# The steric ceiling on halogen coverage of silicon: margin notes on an inverse problem

**The statement annotated.** Halogen atoms of van der Waals diameter $d$ that lie in one plane and do not overlap cannot exceed the areal density

$$n_{\max}=\frac{2}{\sqrt3\,d^{2}}.\tag{1}$$

Comparison with the site density of a silicon surface shows which flat halide layers are excluded. A layer fits when an arrangement without overlap can be written down.

## The problem

The readings below, for chlorine on Si(100) 2×1 with one free bond per surface atom, are made for the exercise. Whatever is inferred from them belongs to the model set out in the notes. The errors are independent standard errors, propagated to first order.

| Reading | Value | Error |
|---|---|---|
| Spacing $G$ of integer-order diffraction rods (Å⁻¹) | 1.636 | 0.003 |
| Chlorine uptake at saturation, $n_{\rm sat}$ (nm⁻²) | 6.7 | 0.3 |
| Distance $p$ between the two Cl atoms of a dimer (Å) | 3.86 | 0.05 |

A second set stands for a calculation on the same layer. One straight line of chlorine atoms, parallel to the dimer rows, is taken by itself and squeezed to a period $s$. Its energy $E$ per atom is counted from that of separated atoms, and each value has the error $\sigma_E$ = 5 meV.

| $j$ | 1 | 2 | 3 | 4 |
|---|---|---|---|---|
| $s_j$ (Å) | 2.7 | 2.9 | 3.1 | 3.3 |
| $E_j$ (meV) | 388 | 211 | 99 | 22 |

Wanted are the spacing $a$ of the surface mesh, the diameter $d$ and the stiffness $k$ of a chlorine–chlorine contact, each with its error, and from them a verdict on the flat monochloride and dichloride layers.

## Notes on the statement

**1. At "diameter".** In the model, two halogen atoms a distance $s$ apart have the energy

$$u(s)=\tfrac12k\,(d-s)^2\quad(s<d),\qquad u(s)=0\quad(s\ge d).\tag{2}$$

The diameter is thus the distance at which repulsion begins. A layer is free of overlap when every pair has $s\ge d$, including a pair bound to the same silicon atom; "fits" and "excluded" refer to this condition. "Flat" means that all halogen centres have the same height. Layers are taken to be periodic, with a cell of any size.

**2. At "cannot exceed".** A triangular net of spacing $d$ has the area $\sqrt3\,d^2/2$ per atom and so reaches (1). It remains to show that no other arrangement is denser.

Take any flat layer without overlap and add atoms, with their periodic copies, until no more can be inserted. This does not lower the density, and afterwards every point of the plane is closer than $d$ to some centre. Join the centres by a Delaunay triangulation, in which no circumscribed circle contains a centre in its interior. The midpoint of such a circle of radius $R$ is then at distance $R$ from the nearest centre, so $R<d$.

Every side has a length of at least $d$. By the law of sines, the sine of an angle equals the opposite side divided by $2R$, which exceeds $1/2$. Every angle therefore exceeds $\pi/6$, and the largest angle $\gamma$ of a triangle obeys $\pi/3\le\gamma<2\pi/3$. In this interval $\sin\gamma\ge\sqrt3/2$, and the area of the triangle is

$$A\ge\tfrac12d^2\sin\gamma\ge\frac{\sqrt3}{4}\,d^2 .$$

The angles add up to $2\pi$ around each centre and to $\pi$ in each triangle, so there are two triangles per centre. The area per atom is at least $\sqrt3\,d^2/2$, which proves (1).

**3. At "site density".** The model silicon is a diamond lattice with a fixed cubic edge $a_0$. A (100) plane is spanned by $\tfrac12a_0(0,1,1)$ and $\tfrac12a_0(0,1,-1)$, a square mesh of side $a=a_0/\sqrt2$. A (111) plane is spanned by $\tfrac12a_0(1,-1,0)$ and $\tfrac12a_0(0,1,-1)$, a triangular mesh of the same side. Hence

$$n_{100}=\frac1{a^2},\qquad n_{111}=\frac{2}{\sqrt3\,a^2}.$$

The (111) surface is cut through the bonds normal to it and has one free bond per atom. An atom of the unreconstructed (100) surface has two. In the 2×1 structure it spends one of them on a dimer bond; the dimers form rows, with period $a$ along a row and $2a$ across the rows. Pairing leaves $n_{100}$ unchanged.

Define the coverage on (100) as $\Theta=na^2$, the number of halogen atoms per surface silicon atom. The monohalide has $\Theta=1$ and keeps the dimers. The full dihalide has $\Theta=2$ and needs all of them opened. Equation (1) becomes

$$\Theta\le\Theta_{\max}=\frac{2}{\sqrt3}\,\frac{a^2}{d^2}.\tag{3}$$

A flat monohalide therefore requires $d\le(2/\sqrt3)^{1/2}a$, which is 1.075 $a$. A flat dihalide requires $d\le3^{-1/4}a$, which is 0.7598 $a$.

**4. At "fits".** Inequality (3) is a necessary condition; to show that a layer fits, its distances must be checked. On (111), atoms placed above the silicon sites form a triangular net of spacing $a$. They fit for $d\le a$, and this is also the condition $n_{111}\le n_{\max}$.

On (100) 2×1, put the two halogens of each dimer at $\pm p/2$ from its midpoint, along the dimer axis, with $0<p<2a$. Neighbouring halogens are then $a$ apart along the row, $p$ apart across a dimer and $2a-p$ apart across the gap between rows. Every other pair is farther apart than one of these, so the layer fits if and only if

$$d\le\min(a,\;p,\;2a-p).\tag{4}$$

Since $p$ and $2a-p$ have the mean $a$, the right side is at most $a$, and it equals $a$ for $p=a$. Diameters between $a$ and $(2/\sqrt3)^{1/2}a$ thus pass the area test (3) although this monohalide has no room for them.

**5. At "arrangement".** A layer that keeps the period $a$ along the rows obeys a second ceiling. Let $a/2<d\le a$. Such a layer consists of parallel lines of atoms, each of period $a$. Two lines a distance $\Delta$ apart contain a pair of atoms whose offset along the row is at most $a/2$. Freedom from overlap requires $\Delta^2+a^2/4\ge d^2$. The coverage is $a$ divided by the mean spacing of the lines, so

$$\Theta\le\Theta_{\rm row}=\frac{a}{\sqrt{d^2-a^2/4}}.\tag{5}$$

Lines staggered alternately by $a/2$ reach this value provided that second-neighbour lines clear each other, $2\Delta\ge d$, which means $d\ge a/\sqrt3$. The two ceilings are related by

$$\frac1{\Theta_{\rm row}^2}-\frac1{\Theta_{\max}^2}=\frac{(3d^2-a^2)(a^2-d^2)}{4a^4},$$

so (5) is the tighter one for $a/\sqrt3<d<a$. With period $a$, the dihalide requires $d\le a/\sqrt2$. A mixed layer in which monohalide dimer rows alternate with single rows of dihalide has four halogens on three silicon atoms. For this coverage, $\Theta=4/3$, (5) requires $d\le\sqrt{13}\,a/4$.

## Notes on the readings

**6. At the rod spacing.** Integer-order rods belong to the unreconstructed mesh, so $G=2\pi/a$ and $\sigma_a/a=\sigma_G/G$. This gives

**$a$ = 3.841 ± 0.007 Å.**

The site densities of the model are $n_{100}$ = 6.78 nm⁻² and $n_{111}$ = 7.83 nm⁻², each with the relative error $2\sigma_a/a$.

**7. At the uptake.** The saturation coverage is $\Theta_{\rm sat}=n_{\rm sat}a^2$. Its squared relative error is $(\sigma_n/n_{\rm sat})^2+(2\sigma_a/a)^2$, where $\sigma_n$ is the error of the uptake. The result, 0.99 ± 0.04, agrees within its error with one chlorine atom per free bond.

Solving (1) for the diameter gives an upper bound,

$$d\le d_{\rm up}=\left(\frac{2}{\sqrt3\,n_{\rm sat}}\right)^{1/2},$$

with half the relative error of the uptake: $d_{\rm up}$ = 4.15 ± 0.09 Å. Every diameter allowed by (4) gives the same uptake once each free bond is occupied. The uptake therefore cannot determine $d$, and the energies must supply it.

**8. At the energies.** For $d/2\le s<d$, each atom of the squeezed line overlaps its two nearest neighbours and no others. Each contact is shared by two atoms, so $E=u(s)$. Taking a square root makes (2) a straight line:

$$y_j\equiv\sqrt{E_j/\sigma_E}=m\,(d-s_j),\qquad m=\sqrt{\frac{k}{2\sigma_E}}.$$

Equal errors in $E_j$ become unequal errors in $y_j$. From $\delta y_j=\delta E_j/(2\sigma_Ey_j)$, the variance of $y_j$ is $1/(4y_j^2)$, and its least-squares weight is $w_j=4y_j^2$. The weights are evaluated from the readings and then held fixed. Define

$$W=\sum_jw_j,\qquad \bar s=\frac1W\sum_jw_js_j,\qquad S=\sum_jw_j(s_j-\bar s)^2 .$$

Write the line as $\bar y-m(s-\bar s)$ and minimise $\chi^2=\sum_jw_j[y_j-\bar y+m(s_j-\bar s)]^2$. Because $\sum_jw_j(s_j-\bar s)=0$, the two normal equations separate:

$$\bar y=\frac1W\sum_jw_jy_j,\qquad m=-\frac1S\sum_jw_j(s_j-\bar s)\,y_j .\tag{6}$$

The diameter is the zero of the line, and the stiffness follows from its slope:

$$d=\bar s+\frac{\bar y}{m},\qquad k=2\sigma_Em^2 .\tag{7}$$

The readings give $W$ = 576, $\bar s$ = 2.832 Å, $S$ = 15.73 Å², $\bar y$ = 7.327 and $m$ = 11.09 Å⁻¹. The minimum is $\chi^2$ = 1.8 for two degrees of freedom. The resulting diameter, 3.493 Å, puts all four periods inside the interval $d/2\le s<d$ that was presupposed.

**9. At the errors of the fit.** Both quantities in (6) are linear in the independent $y_j$, whose variances are $1/w_j$. Summing the squared coefficients times these variances gives $\operatorname{var}\bar y=1/W$ and $\operatorname{var}m=1/S$. Their covariance is proportional to $\sum_jw_j(s_j-\bar s)$ and vanishes. Differentiating (7),

$$\delta d=\frac{\delta\bar y-(d-\bar s)\,\delta m}{m},\qquad \frac{\delta k}{k}=\frac{2\,\delta m}{m},\tag{8}$$

and therefore

$$\sigma_d^2=\frac1{m^2}\left[\frac1W+\frac{(d-\bar s)^2}{S}\right],\qquad \frac{\sigma_k}{k}=\frac{2}{m\sqrt S}.\tag{9}$$

The inferred parameters are

**$d$ = 3.493 ± 0.015 Å and $k$ = 1.23 ± 0.06 eV/Å².**

The second term in the bracket is the cost of extrapolating from $\bar s$ to $d$; it makes up 94 percent of the variance. The slope enters both parameters, so their errors are correlated, with the coefficient $\rho=-(d-\bar s)/(m\sigma_d\sqrt S)$ = -0.97. A stiffer contact goes with a smaller diameter. The bound $d_{\rm up}$ of note 7 lies 0.66 Å above $d$, which is the mistake one would make by reading the saturated layer as close-packed.

**10. At the error of the ceiling.** Both ceilings depend on the readings through the single ratio $r=d/a$. Since $a$ and $d$ come from independent readings,

$$\left(\frac{\sigma_r}{r}\right)^2=\left(\frac{\sigma_d}{d}\right)^2+\left(\frac{\sigma_a}{a}\right)^2 .$$

The diameter contributes a relative error of 0.44 percent and the mesh 0.18 percent. The logarithmic derivatives of (3) and (5) with respect to $\ln r$ are $-2$ and $-r^2/(r^2-1/4)$, so

$$\frac{\sigma(\Theta_{\max})}{\Theta_{\max}}=2\,\frac{\sigma_r}{r},\qquad \frac{\sigma(\Theta_{\rm row})}{\Theta_{\rm row}}=r^2\,\Theta_{\rm row}^2\,\frac{\sigma_r}{r}.$$

For the model chlorine, $n_{\max}$ = 9.46 nm⁻² and

**$\Theta_{\max}$ = 1.396 ± 0.013, $\Theta_{\rm row}$ = 1.316 ± 0.009.**

Both lie between 1 and 2. If a fraction $f$ of the surface atoms carries two chlorine atoms and the rest carry one, then $\Theta=1+f$. A flat layer is limited to $f\le$ 0.40, and to $f\le$ 0.32 if it keeps the period $a$.

## Notes on the verdict

**11. At "the monochloride fits".** The smallest distance in (4) is the one across the gap between rows, $2a-p$ = 3.82 Å. Its clearance $2a-p-d$ has the variance $4\sigma_a^2+\sigma_p^2+\sigma_d^2$ and amounts to 0.33 ± 0.05 Å. The other two clearances are $a-d$ = 0.35 Å and $p-d$ = 0.37 Å. All three exceed twice their errors. The saturated layer is free of overlap, and its coverage is set by the number of free bonds.

**12. At "excluded" and "marginal".** Each threshold in the table below has the form $d\le\lambda a$ with a pure number $\lambda$. Measure the margin in units of its error:

$$z=\frac{\lambda a-d}{\sqrt{\lambda^2\sigma_a^2+\sigma_d^2}}.$$

By convention a test is passed here for $z>2$, failed for $z<-2$ and marginal in between. For comparison, take two more model halogens on the same mesh, labelled F and Br, with assumed diameters of 2.9 Å and 3.7 Å and an assumed error of 0.05 Å each. Their ceilings $\Theta_{\max}$ are 2.03 and 1.24.

| Flat layer | $\lambda$ | $\lambda a$ (Å) | $z$, F | $z$, Cl | $z$, Br |
|---|---|---|---|---|---|
| Monohalide, (111) or (100) with $p=a$ | $1$ | 3.841 | 18.6 | 20.4 | 2.8 |
| Dihalide, any arrangement | $3^{-1/4}$ | 2.918 | 0.4 | -35.1 | -15.5 |
| Dihalide, period $a$ | $1/\sqrt2$ | 2.716 | -3.7 | -47.8 | -19.6 |
| $\Theta=4/3$, period $a$ | $\sqrt{13}/4$ | 3.462 | 11.1 | -1.9 | -4.7 |

The first row is a sufficient condition, by the constructions of note 4: a flat monohalide fits on both surfaces for all three model halogens. The other rows are necessary conditions, which place no demand on the bonds to the substrate. The full flat dihalide on (100) is excluded for Cl and Br. For F it is marginal when any arrangement is admitted, and excluded when the period $a$ is imposed. The mixed chloride with $\Theta=4/3$ passes the area test (3) but is marginal under (5), so these readings leave it undecided.

The plot below shows the ceilings (3) and (5) against the diameter $d$, with the mesh held at $a$ = 3.841 Å. They fall below the dihalide coverage at 2.918 Å and 2.716 Å respectively, and they meet at $d=a$. The inferred diameter of chlorine lies far beyond both dihalide thresholds, but only 0.03 Å beyond the point where $\Theta_{\rm row}$ falls to $4/3$.

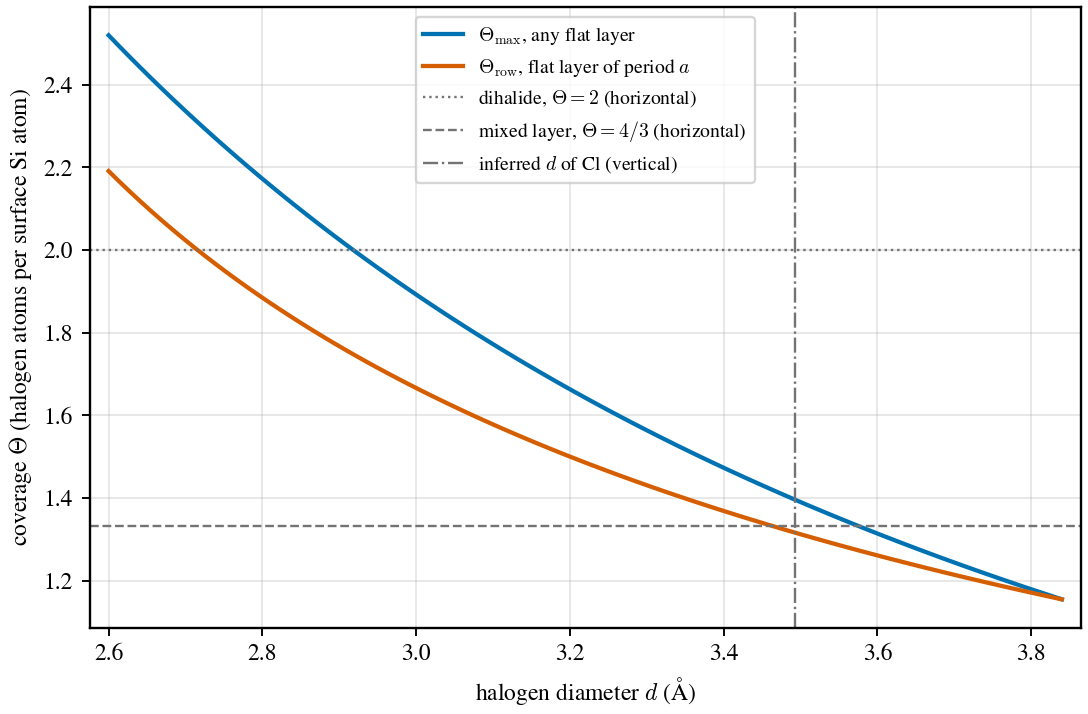

**13. At errors common to all readings.** Equation (9) covers independent errors. To follow a shared one, insert (6) and the expression for $\delta y_j$ into (8):

$$\delta d=\sum_jc_j\,\delta E_j,\qquad c_j=\frac{2y_j}{m\sigma_E}\left[\frac1W+\frac{(d-\bar s)(s_j-\bar s)}{S}\right].$$

The four coefficients are −1.21, 1.08, 2.09 and 1.62 Å/eV, and $\sigma_E^2\sum_jc_j^2$ reproduces (9). A wrong zero of energy adds the same amount to every $E_j$ and moves $d$ by $\sum_jc_j$ = 3.57 Å/eV times that amount. To first order, lowering all energies by 8.7 meV would bring $d$ to the threshold of the mixed layer.

A common factor in the energies multiplies $\bar y$ and $m$ alike and leaves $d$ unchanged. A common relative error $\varepsilon$ in the periods $s_j$ multiplies $d$ by $1+\varepsilon$ and changes $\Theta_{\max}$ by the fraction $-2\varepsilon$.

**14. At the force law.** The exclusion of the dichloride survives if (2) is replaced by any repulsion that is positive for $s<d$ and zero beyond. The energy at the longest period is 4.4 standard errors above zero, so the atoms still overlap there and $d>s_4$. Equation (3) then gives $\Theta_{\max}<$ 1.56, which is below 2. The clearances of note 11 need the value of $d$ itself and so rest on the extrapolation with (2).

**15. At "in one plane".** Let the centres occupy a range of heights $h<d$. Two atoms that do not overlap are then at least $\sqrt{d^2-h^2}$ apart in projection on the surface. Note 2 applies to the projected points and gives

$$\Theta\le\frac{2a^2}{\sqrt3\,(d^2-h^2)}.$$

For $d>3^{-1/4}a$, a full dihalide without overlap therefore requires

$$h\ge h_{\min}=\sqrt{d^2-\frac{a^2}{\sqrt3}},\qquad \sigma(h_{\min})=\frac{\sqrt{d^2\sigma_d^2+a^2\sigma_a^2/3}}{h_{\min}},$$

where the error follows from $h_{\min}\,\delta h_{\min}=d\,\delta d-a\,\delta a/\sqrt3$. With the inferred parameters, the chlorine centres of a full dichloride layer would have to span a height of at least 1.92 ± 0.03 Å.